Equal spacing and the flatness of a scanned dose

A mask writer uses a 413 nm krypton-ion laser. Its spot has a Gaussian intensity with 1/e² radius w, and it exposes an area by long parallel passes along y, spaced by s along x. Power and speed are constant, the passes follow one another in time so that their doses add, and the array of passes is taken as infinite.

Integrating the spot along y leaves its x-dependence unchanged, so one pass centred at x = 0 delivers

g(x) = G exp(−2x²/w²).

The relative amplitude of a ripple means the coefficient of its sine or cosine divided by the mean dose.

1. The result with equal spacing

The Fourier integral of one pass is

∫ g(x) exp(−iqx) dx = G w √(π/2) exp(−q²w²/8), taken over all x.

With passes at x = ns, the dose has period s. Its Fourier coefficient at q = 2πj/s is this integral divided by s. Dividing by the mean (j = 0) and adding the terms j = +1 and j = −1 gives the first harmonic

2 exp(−π²w²/(2s²)) cos(2πx/s).

Stop and predict: which premise forbids a ripple of period 2s?

It is equal spacing. If neighbouring gaps differ, a shift by s no longer maps the array onto itself.

2. Dropping the assumption

Let even-numbered passes land a distance δ to the right and odd-numbered passes δ to the left:

xₙ = ns + (−1)ⁿ δ.

The gaps now alternate between s − 2δ and s + 2δ. The period is 2s, and the allowed wavenumbers are q = πm/s with integer m.

Stop and predict: will the new ripple grow as δ or as δ²?

One period holds two passes, at δ and s − δ. Integrating the full dose over one period equals integrating these two passes over all x. Since exp(−iqs) = (−1)ᵐ, the coefficient relative to the mean is

cₘ/c₀ = ½ [exp(−iqδ) + (−1)ᵐ exp(iqδ)] exp(−q²w²/8).

For even m the bracket gives 2 cos(qδ), which for m ≠ 0 differs from 2 first at order δ². For odd m it gives −2i sin(qδ), which is linear in δ to lowest order. At δ = 0 the two passes cancel for every odd m: this is where equal spacing enters the derivation.

Adding m = +1 and m = −1 gives the new ripple

2 sin(πδ/s) exp(−π²w²/(8s²)) sin(πx/s).

To first order in δ its relative amplitude is

A = (2πδ/s) exp(−π²w²/(8s²)).

Check the sign: for small positive δ, the passes on either side of x = s/2 have moved closer together, and sin(πx/s) = +1 there. The dose rises where the gap has shrunk.

The exponent is a quarter of the original one, because the period has doubled and the exponent goes as q². The linear term at m = 3 has the amplitude of the m = 1 term times 3 exp(−π²w²/s²).

3. The size in the mask writer

Take a model writer with an assumed ratio w/λ = 0.75, where λ = 413 nm is the wavelength. This gives w = 310 nm. Let the assumed spacing be s = 200 nm and the assumed offset δ = 5 nm.

Stop and predict: the offset is 2.50 % of the spacing. Is the new ripple smaller or larger than the original one?

Original ripple, period s: relative amplitude 1.45 × 10⁻⁵.
New ripple, period 2s, first order in δ: relative amplitude 0.00815.
New ripple with the full sine: relative amplitude 0.00814.
Factor 3 exp(−π²w²/s²) for m = 3: 1.57 × 10⁻¹⁰.

The new ripple is larger: its first-order amplitude is 563 times the original one. In this model, the equal-spacing formula therefore does not give the leading dose ripple.

How small must δ be for the two amplitudes to match? Setting A equal to 2 exp(−π²w²/(2s²)) gives

δ* = (s/π) exp(−3π²w²/(8s²)) = 0.00888 nm.

4. A last prediction

Keep w and δ, but halve the spacing. What happens to the new ripple?

Replacing s by s/2 in A gives

A′ = (4πδ/s) exp(−π²w²/(2s²)).

The exponential is now the one that governed the original ripple at spacing s. Dividing A′ by that original amplitude leaves 2πδ/s = 0.157. In the model writer A′ = 2.27 × 10⁻⁶: halving the spacing brings the alternating-offset ripple below the level that the equal-spacing formula gave for the original spacing.

The line for s = 200 nm crosses the level of the original ripple at δ* = 0.00888 nm and lies far above it at the model offset of 5 nm. Plotted is the first-order amplitude of the new ripple against δ, with w = 310 nm held fixed, for the original and the halved spacing; the horizontal line is the equal-spacing result at the original spacing. With the spacing halved, the new ripple stays below that level over the whole range shown.

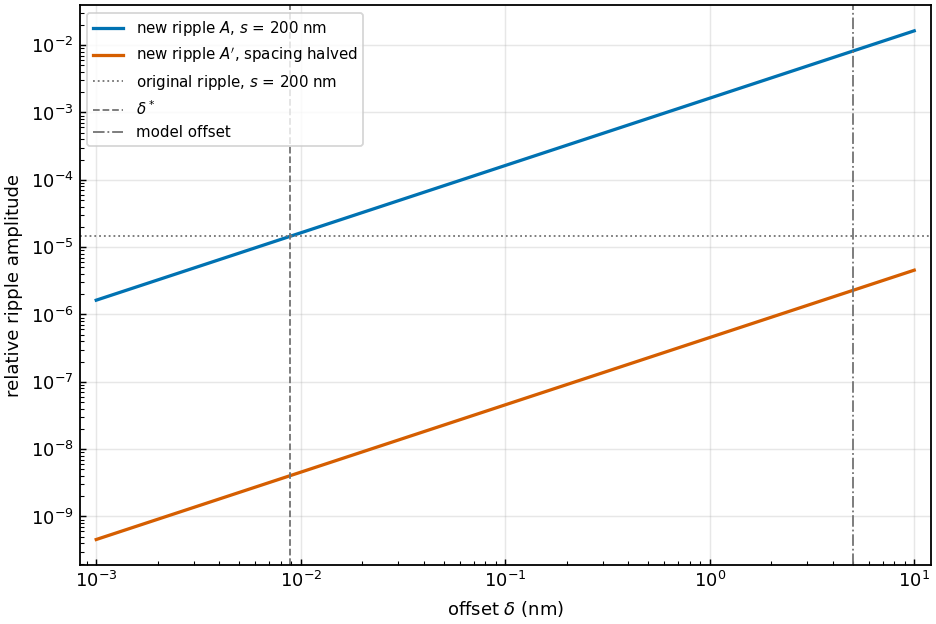

